Cramér–Rao limit of ultrasonic pulse-echo ranging: working notes

Premises and conventions. I record a voltage x(t) = s(t − τ) + w(t). The real echo shape s is known, and the delay τ, counted from a known emission instant, is the one unknown until Problem 6. The noise w is stationary, Gaussian and white, has zero mean and does not depend on τ. Its one-sided density N₀ is the mean-square voltage per hertz of positive frequency. Integrals without limits run over the whole real line, and the record covers it too. I use

S(f) = ∫ s(t) exp(−2πift) dt,
E = ∫ s² dt = ∫ |S|² df,
F² = (1/E) ∫ f² |S|² df.

E is the echo energy in V² s, so E/N₀ is a pure number. F is the rms frequency about zero, taken over positive and negative frequencies. I assume that E and F are finite and positive. An estimator is unbiased if its mean equals the true value for every delay in an open interval.

Problem 1. Noise seen by a template

Let φ₁, φ₂, … be real orthonormal functions of time. What are the statistics of the noise projections wₖ = ∫ φₖ w dt?

Solution. A projection is the output, at one instant, of a filter whose gain has magnitude |Φₖ(f)|, where Φₖ is the transform of φₖ. With a one-sided density I integrate over positive frequencies:

⟨wₖ²⟩ = N₀ ∫₀^∞ |Φₖ|² df.

Since φₖ is real, |Φₖ|² is even in f, and its integral over the whole line is 1 by Parseval's theorem. Half of that lies at positive frequencies, so

⟨wₖ²⟩ = N₀/2.

For two different templates the same steps give

⟨wⱼwₖ⟩ = N₀ Re ∫₀^∞ Φⱼ* Φₖ df = (N₀/2) ∫ φⱼφₖ dt = 0.

The projections are jointly Gaussian and uncorrelated, hence independent. Each has variance N₀/2.

Problem 2. Telling two delays apart

An estimator T is unbiased at τ and at τ + h, with h ≠ 0. Show that its variance at τ obeys

Var T ≥ h² / (exp D − 1), D = (2/N₀) ∫ [s(t − τ − h) − s(t − τ)]² dt.

Solution. I call the bracket d(t) and write δ² = ∫ d² dt. A shift by h multiplies S by a phase factor, and |exp(−2πifh) − 1|² = 4 sin²(πfh), so

δ² = ∫ |S|² 4 sin²(πfh) df.

The sine vanishes at isolated frequencies and E > 0, so δ > 0.

I choose φ₁ = d/δ and complete it to an orthonormal basis. Going from τ to τ + h raises the mean of the first projection of x by δ. The means of all other projections stay the same, because d is orthogonal to their templates. By Problem 1 the projections are independent, so the likelihood ratio of the two delays involves the first one alone. With v = N₀/2, and y the deviation of the first projection from its mean at delay τ, the ratio is

L = exp[−(y − δ)²/(2v) + y²/(2v)] = exp[δy/v − δ²/(2v)].

I average at delay τ, where y is Gaussian with variance v. Then ⟨exp(ky)⟩ = exp(k²v/2) gives

⟨L⟩ = 1,
⟨L²⟩ = exp(2δ²/v − δ²/v) = exp(δ²/v) = exp D.

If Var T is infinite, the claim holds trivially. If it is finite, ⟨TL⟩ exists by the Cauchy–Schwarz inequality, and it is the mean of T at delay τ + h. Unbiasedness at both delays then gives

⟨(T − τ)(L − 1)⟩ = (τ + h) − τ − τ(1 − 1) = h.

The Cauchy–Schwarz inequality yields h² ≤ Var T · ⟨(L − 1)²⟩, and ⟨(L − 1)²⟩ = ⟨L²⟩ − 1 = exp D − 1. This is the claim.

Problem 3. The delay bound

Let h shrink to zero in Problem 2 and find the resulting bound on the delay.

Solution. From the spectral form of δ²,

D/h² = (2/N₀) ∫ |S|² 4 sin²(πfh)/h² df.

The integrand tends to 4π²f²|S|² and never exceeds it, because |sin u| ≤ |u|. As F is finite, dominated convergence lets me take the limit inside the integral:

D/h² → (2/N₀) 4π²F²E = (2πF)² (2E/N₀).

D itself goes to zero, so (exp D − 1)/D → 1. The inequality of Problem 2 holds for every small h, hence also in the limit:

σ_τ ≥ 1 / [2πF √(2E/N₀)].

Here σ_τ is the standard deviation of any unbiased delay estimate. The argument needs neither a particular estimator nor a narrow band.

Problem 4. From delay to range, and from one ping to many

The sound speed c is known, and the pulse travels to a reflector at distance z and back. Bound the range error for one ping, then for M identical pings with independent noise and a fixed reflector.

Solution. The round trip gives z = cτ/2. If Z is an unbiased range estimate, T = 2Z/c is an unbiased delay estimate, so σ_z = (c/2)σ_τ and

σ_z ≥ c / [4πF √(2E/N₀)].

This is the Cramér–Rao limit of pulse-echo ranging for a known real echo with unknown delay.

For M pings the likelihood ratio is a product of M independent factors. Its second moment is exp(MD), so MD replaces D in Problem 2. The limit h → 0 then puts ME in place of E:

σ_z(M) ≥ c / [4πF √(2ME/N₀)].

The single-ping bound falls by the factor √M.

Problem 5. A Gaussian tone burst

Find E and F for s(t) = A exp[−t²/(4σ²)] cos(2πf₀t).

Solution. The squared envelope is A² exp[−t²/(2σ²)], so σ is its rms duration. I set

β = 1/(4πσ), q = exp(−8π²f₀²σ²) = exp[−f₀²/(2β²)].

With cos² = (1 + cos 4πf₀t)/2 and the Gaussian integral,

E = A²σ √(π/2) (1 + q).

The envelope's spectrum is proportional to exp[−f²/(4β²)]. The cosine places one copy at +f₀ and one at −f₀. Squaring their sum gives, up to a common factor,

|S|² ∝ exp[−(f − f₀)²/(2β²)] + exp[−(f + f₀)²/(2β²)] + 2q exp[−f²/(2β²)].

The three terms have areas in the ratio 1 : 1 : 2q. Their mean-square frequencies are f₀² + β², f₀² + β² and β². The weighted mean is

F² = [2(f₀² + β²) + 2qβ²] / (2 + 2q) = β² + f₀²/(1 + q).

When q is small against 1, F² approaches f₀² + β². The carrier then enters the range bound together with the bandwidth.

Problem 6. What the known phase is worth

Suppose the carrier phase θ of the echo is unknown as well, so the echo is a(t − τ) cos[2πf₀(t − τ) + θ] with a known smooth envelope a that vanishes at large |t|. The estimator must be unbiased for every θ. How does the range bound change?

Solution. The argument of Problem 2 works for any two echoes whose delays differ by h, so I may change the phase along with the delay. I compare (τ, θ) with (τ + h, θ + 2πf₀h). The added phase cancels the carrier's shift, and the two echoes differ by their envelopes alone:

d(t) = [a(t − τ − h) − a(t − τ)] cos[2πf₀(t − τ) + θ].

For small h, with time now counted from τ and ψ = 2πf₀t + θ,

δ²/h² → ∫ a′² cos²ψ dt.

To express this through F, I write ω = 2πf₀ and differentiate s = a cos ψ:

s′² = a′² cos²ψ + ω²a² sin²ψ − ω(a²)′ (sin 2ψ)/2.

I integrate the last term by parts. It becomes ω² ∫ a² cos 2ψ dt. Since sin²ψ + cos 2ψ = cos²ψ,

∫ s′² dt = ∫ a′² cos²ψ dt + ω²E.

Parseval's theorem gives ∫ s′² dt = 4π²F²E, so

∫ a′² cos²ψ dt = 4π²(F² − f₀²)E.

The steps of Problems 3 and 4 then lead to

σ_z ≥ c / [4π √(F² − f₀²) √(2E/N₀)].

An unknown phase removes f₀² from the squared rms frequency. The rms frequency about zero therefore belongs to an echo whose phase is known.

Problem 7. A mistake of one carrier period

I return to the known phase. Problem 2 also holds for h = 1/f₀, provided the estimator is unbiased at both delays. For the burst of Problem 5, at which values of X = 2E/N₀ does this comparison give a stronger bound than the limit h → 0?

Solution. Expanding the square in δ² gives δ² = 2E[1 − ρ(h)], with ρ(h) = (1/E) ∫ s(t)s(t − h) dt. For the burst, the product of envelopes is a Gaussian centred at h/2, and integration gives

ρ(h) = exp[−h²/(8σ²)] [cos(2πf₀h) + q] / (1 + q).

At h = 1/f₀ the cosine is 1 and the last factors cancel:

ρ₁ = exp[−1/(8f₀²σ²)], D = 2X(1 − ρ₁).

The one-period bound on the variance is (1/f₀²)/(exp D − 1). The limit h → 0 gives 1/[(2πF)²X]. The first is larger when

exp[2(1 − ρ₁)X] − 1 < (2πF/f₀)² X.

Both sides vanish at X = 0. The left side is convex, and its initial slope 2(1 − ρ₁) is below the slope (2πF/f₀)² of the right side, because sin²u < u² for u ≠ 0. So there is one positive crossing, X₁. Below X₁ the one-period comparison gives the stronger bound. Above X₁ the Cramér–Rao bound is the stronger of the two.

Problem 8. The oil-film thickness gauge

A micromachined transducer lies under a model oil film and sends a burst at f₀ = 10 MHz. The echo from the far face of the film has the shape of Problem 5, with known phase and amplitude, and it is the one echo in the model record. I assume:

sound speed c = 1400 m/s,
film thickness z = 1 mm,
echo amplitude A = 1 mV,
rms duration σ = 100 ns,
noise density N₀ = 1 × 10⁻¹⁶ V²/Hz.

Find the smallest standard deviation that an unbiased thickness estimate can have. How many pings does a target of 50 nm require at least, and what changes if the phase is unknown?

Solution. The transducer face is the origin of range, so the film thickness is the range z of Problem 4. The round trip takes 2z/c = 1430 ns.

Rms frequency. The spectral width is β = 1/(4πσ) = 0.796 MHz, and q = 5.1 × 10⁻³⁵. Problem 5 gives F = 10.03 MHz.

Energy. E = A²σ√(π/2)(1 + q) = 1.25 × 10⁻¹³ V² s, and therefore 2E/N₀ = 2507.

Single ping. The delay bound is σ_τ ≥ 0.317 ns. The thickness bound is

σ_z ≥ c / [4πF √(2E/N₀)] = 222 nm,

which is a fraction 2.22 × 10⁻⁴ of the assumed thickness.

One-period check. Here ρ₁ = 0.882, and the crossing of Problem 7 lies at X₁ = 30.2. The model's 2E/N₀ is above it, so a comparison with a delay one carrier period away does not raise the bound.

The one-period bound starts above the Cramér–Rao bound and drops steeply below it at X₁ = 30.2. Both are single-ping bounds on σ_z for known phase, plotted against 2E/N₀ with c = 1400 m/s, f₀ = 10 MHz and σ = 100 ns held fixed. The model's own 2E/N₀ = 2507 lies beyond the right edge.

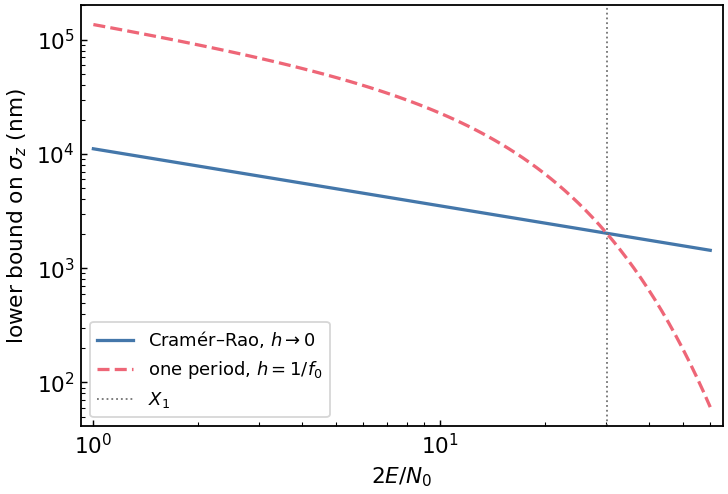

Number of pings. With target σ_t, Problem 4 requires M ≥ (σ_z/σ_t)², where σ_z is the single-ping bound. The smallest integer that meets this is M = 20. With fewer pings no unbiased estimate reaches the target in this model.

Unknown phase. Problem 6 replaces F by √(F² − f₀²) = 0.796 MHz. The single-ping bound rises to 2800 nm, a factor of 12.6. The required number of pings grows with the square of that factor, to at least 3128.

For this model film, then, the limit of 222 nm per ping rests on the known carrier phase, and without that knowledge the limit is 2800 nm.